# Junction-to-ambient resistance of the two-resistor package model

## The network and the question

A memory die dissipates a power $P>0$ inside a package soldered to a two-layer board. The two-resistor model represents the package by a resistance $R_{JC}$ from the junction J, where the heat is released, to the case top C, and a resistance $R_{JB}$ from the junction to the board B beneath the package. The surroundings add $R_{CA}$ from the case top to the ambient A and $R_{BA}$ from the board to the ambient.

Both derivations start from five premises.

1. The state is steady, and the whole of $P$ enters at J.
2. Each of the nodes J, C and B has a single temperature.
3. The heat flow from node $i$ to node $j$ is $q_{ij}=(T_i-T_j)/R_{ij}$, with a constant, positive $R_{ij}$ measured in K/W.
4. The four links JC, CA, JB and BA make up the whole network.
5. The links CA and BA end at the same fixed temperature $T_A$.

Flows count as positive in the direction from junction to ambient. Write $u_i=T_i-T_A$ for the temperature rise of node $i$, so that $u_A=0$. The quantity sought and two abbreviations are

$$\theta_{JA}=\frac{u_J}{P},\qquad R_t=R_{JC}+R_{CA},\qquad R_b=R_{JB}+R_{BA},$$

where $t$ labels the top path and $b$ the board path.

> **Predict.** Will $\theta_{JA}$ lie above both $R_t$ and $R_b$, between them, or below both? Keep your answer until the end of Route 1.

## Route 1: solve for the temperatures

Take the three rises as unknowns. In a steady state, the heat entering each node equals the heat leaving it. At the junction,

$$P=\frac{u_J-u_C}{R_{JC}}+\frac{u_J-u_B}{R_{JB}}. \tag{1}$$

> **Predict.** Write the balances at C and B. How many terms does each contain?

Each contains two, because each node has one link in, one link out and no source:

$$\frac{u_J-u_C}{R_{JC}}=\frac{u_C}{R_{CA}},\qquad \frac{u_J-u_B}{R_{JB}}=\frac{u_B}{R_{BA}}. \tag{2}$$

Multiplying the first balance by $R_{JC}R_{CA}$ gives $R_{CA}u_J=(R_{JC}+R_{CA})u_C$. The second is treated in the same way, so

$$u_C=\frac{R_{CA}}{R_t}\,u_J,\qquad u_B=\frac{R_{BA}}{R_b}\,u_J.$$

> **Predict.** Insert $u_C$ into the first term of equation (1). Does $R_{JC}$ still appear apart from the sum $R_t$?

It does not. The drop across the link is $u_J-u_C=u_JR_{JC}/R_t$, and division by $R_{JC}$ cancels the factor in the numerator. The flows along the two paths are therefore

$$q_t=\frac{u_J}{R_t},\qquad q_b=\frac{u_J}{R_b}. \tag{3}$$

Equation (1) becomes $P=u_J(1/R_t+1/R_b)$. Solving for $u_J/P$ gives

$$\boxed{\theta_{JA}=\frac{R_tR_b}{R_t+R_b}=\frac{(R_{JC}+R_{CA})(R_{JB}+R_{BA})}{R_{JC}+R_{CA}+R_{JB}+R_{BA}}} \tag{4}$$

Putting $u_J=P\theta_{JA}$ into equation (3) gives the division of the power:

$$\frac{q_t}{P}=\frac{R_b}{R_t+R_b},\qquad \frac{q_b}{P}=\frac{R_t}{R_t+R_b},\qquad \frac{q_t}{q_b}=\frac{R_b}{R_t}. \tag{5}$$

The power divides inversely to the path resistances. Equation (4) also answers the opening question: $\theta_{JA}$ equals $R_t$ times a fraction smaller than one, and likewise $R_b$ times such a fraction, so it lies below both.

## Route 2: minimise over the heat flows

Start again from the premises, with the flows as unknowns and without any result of Route 1. Call a set of link flows $f_{ij}$ *admissible* if it conserves energy at J, C and B, whether or not it obeys premise 3.

> **Predict.** Four flows must satisfy three conservation conditions. How many free parameters remain?

One remains. Conservation at C and B makes the flow constant along each path, and conservation at J makes the two path flows add to $P$. With a real number $x$,

$$f_{JC}=f_{CA}=xP,\qquad f_{JB}=f_{BA}=(1-x)P.$$

Assign to every admissible flow the quantity

$$\Phi[f]=\sum_{\text{links}}R_{ij}f_{ij}^2,$$

which has the unit K W. The next two steps prove that the physical flow $q$ makes $\Phi$ smallest and that the smallest value determines $\theta_{JA}$.

### A sum over the links

Multiply each admissible flow by the physical temperature drop across its link, and add the four products.

> **Predict.** Collect the terms of this sum node by node. Which of the three rises survives?

The rise of each node is multiplied by the net flow out of that node:

$$\sum_{\text{links}}f_{ij}(u_i-u_j)=u_J(f_{JC}+f_{JB})+u_C(f_{CA}-f_{JC})+u_B(f_{BA}-f_{JB}).$$

The first bracket equals $P$ and the other two vanish. The physical drops obey $u_i-u_j=R_{ij}q_{ij}$, so every admissible flow satisfies

$$\sum_{\text{links}}R_{ij}q_{ij}f_{ij}=Pu_J. \tag{6}$$

The physical flow is itself admissible. Choosing $f=q$ gives $\Phi[q]=Pu_J=P^2\theta_{JA}$.

### The minimum principle

> **Predict.** Expand $\sum R_{ij}(f_{ij}-q_{ij})^2$ and use equation (6). What becomes of the cross term?

The cross term is $-2Pu_J$, and the term quadratic in $q$ is $+Pu_J$. The expansion thus equals $\Phi[f]-Pu_J$, which rearranges to

$$\Phi[f]=P^2\theta_{JA}+\sum_{\text{links}}R_{ij}(f_{ij}-q_{ij})^2. \tag{7}$$

Every resistance is positive, so the last sum vanishes for $f=q$ and is positive for any other admissible flow. Hence $\theta_{JA}$ is the minimum of $\Phi/P^2$, and the minimising flow is the physical one.

### Finding the minimum

In terms of the top share $x$,

$$\frac{\Phi}{P^2}=R_tx^2+R_b(1-x)^2=(R_t+R_b)x^2-2R_bx+R_b.$$

> **Predict.** Complete the square. Where is the vertex of this parabola, and how high does it lie?

The constant left over is $R_b-R_b^2/(R_t+R_b)=R_tR_b/(R_t+R_b)$, so

$$\frac{\Phi}{P^2}=(R_t+R_b)(x-x_*)^2+\frac{R_tR_b}{R_t+R_b},\qquad x_*=\frac{R_b}{R_t+R_b}. \tag{8}$$

The height of the vertex is the resistance in equation (4), and its position is the top share in equation (5). Any other trial share gives a value above $\theta_{JA}$.

## A model memory package

Take a model package with the assumed values $R_{JC}$ = 8 K/W and $R_{JB}$ = 12 K/W, and a bare case top with an assumed $R_{CA}$ = 150 K/W. Represent the two-layer board with few copper planes by an assumed $R_{BA}$ = 50 K/W. Let the die dissipate 0.8 W at an ambient temperature of 320 K. All results below belong to this model.

The path resistances are $R_t$ = 158 K/W and $R_b$ = 62 K/W. Equation (4) gives $\theta_{JA}$ = 44.5 K/W, so the junction rises by 35.6 K to 355.6 K. The top carries 0.225 W and the board 0.575 W. The board takes the larger share although $R_{JB}$ exceeds $R_{JC}$, because the complete paths set the division. In Route 2, the trial share $x=1/2$ gives the upper bound $(R_t+R_b)/4$ = 55 K/W.

The ratio $\Phi/P^2$ is plotted against the trial share $x$, together with the contributions of the two paths, for $R_t$ = 158 K/W and $R_b$ = 62 K/W. It equals $R_b$ at $x=0$, where the board carries all the heat, and $R_t$ at $x=1$, where the top does. Between these ends the parabola touches the value of Route 1, $\theta_{JA}$ = 44.5 K/W, at the physical share $x_*$ = 0.282 and lies above it everywhere else.

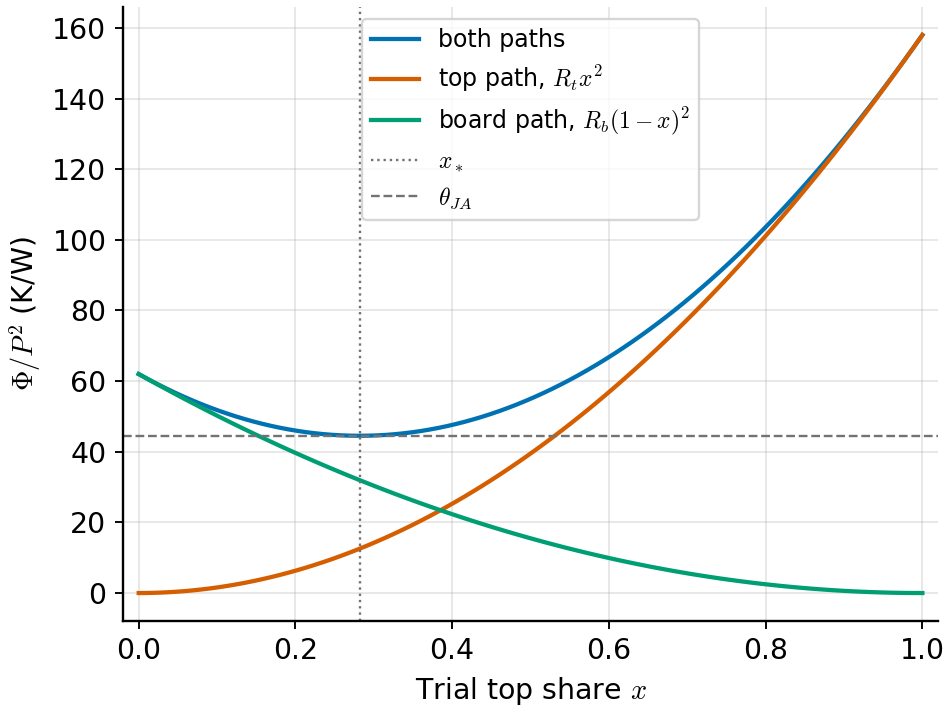

> **Predict.** You may halve one of the four resistances. Is the largest one the best choice?

Differentiating equation (4) gives

$$\frac{\partial\theta_{JA}}{\partial R_t}=x_*^2,\qquad \frac{\partial\theta_{JA}}{\partial R_b}=(1-x_*)^2.$$

A small change in a link is thus weighted by the square of the share of power it carries: 0.0794 for a top link and 0.516 for a board link. For the finite changes, evaluate equation (4) again.

| Resistance halved | New $\theta_{JA}$ in K/W |
|---|---|
| $R_{JC}$ | 44.2 |
| $R_{CA}$ | 35.5 |
| $R_{JB}$ | 41.3 |
| $R_{BA}$ | 30.0 |

Halving $R_{BA}$ lowers $\theta_{JA}$ most, although $R_{CA}$ is the largest resistance.

## What each route assumes

Both routes rest on the same five premises and use them at different steps.

| Premise | Route 1 | Route 2 |
|---|---|---|
| Steady state, source at J | Gives balances (1) and (2) | Defines the admissible flows |
| One temperature per node | Supplies the three unknowns | Lets the link sum be collected by nodes |
| Constant resistances | Makes the balances linear | Makes $\Phi$ a fixed quadratic form |
| Positive resistances | Keeps the denominators nonzero | Makes the physical flow a minimum |
| Four links | Lets C and B be eliminated separately | Leaves one parameter $x$ |
| Common ambient | Puts the same $u_J$ across both paths | Removes the ambient terms from the link sum |

**Route 1** builds in the link law from the start and then imposes energy conservation. It constructs the solution, so it proves that a steady state exists and is unique.

**Route 2** builds in energy conservation from the start and lets the minimum select the flow. Equation (6) presupposes a steady state, and equation (8) confirms that one exists: since $R_tx_*=R_b(1-x_*)$, the drops along the two paths add up to the same junction rise.

> **Predict.** Drop premise 5, and let the board path end at $T_A+\Delta$ while the top path ends at $T_A$. Is $u_J$ still proportional to $P$?

The elimination of Route 1 now gives $P=u_J/R_t+(u_J-\Delta)/R_b$, so

$$u_J=P\theta_{JA}+\frac{R_t}{R_t+R_b}\,\Delta,$$

with $\theta_{JA}$ standing for the expression in equation (4). For $\Delta\neq0$ the rise has an offset, and equation (4) gives the slope $du_J/dP$ instead of the ratio $u_J/P$.

> **Predict.** Restore premise 5, drop premise 4, and join C to B through a positive resistance $R_X$. Can the junction become hotter?

It cannot. The link sum still collects into net outflows, so equation (7) holds with five links. The former physical flow, with nothing sent through the new link, remains admissible and has the same $\Phi$. The new minimum therefore cannot exceed the old one, and equation (4) becomes an upper bound.

For an assumed $R_X$ = 20 K/W, add a flow $(u_C-u_B)/R_X$ from C to B to the balances (2) and solve them together with equation (1). The model package then has a junction-to-ambient resistance of 43.5 K/W, below the bound of 44.5 K/W.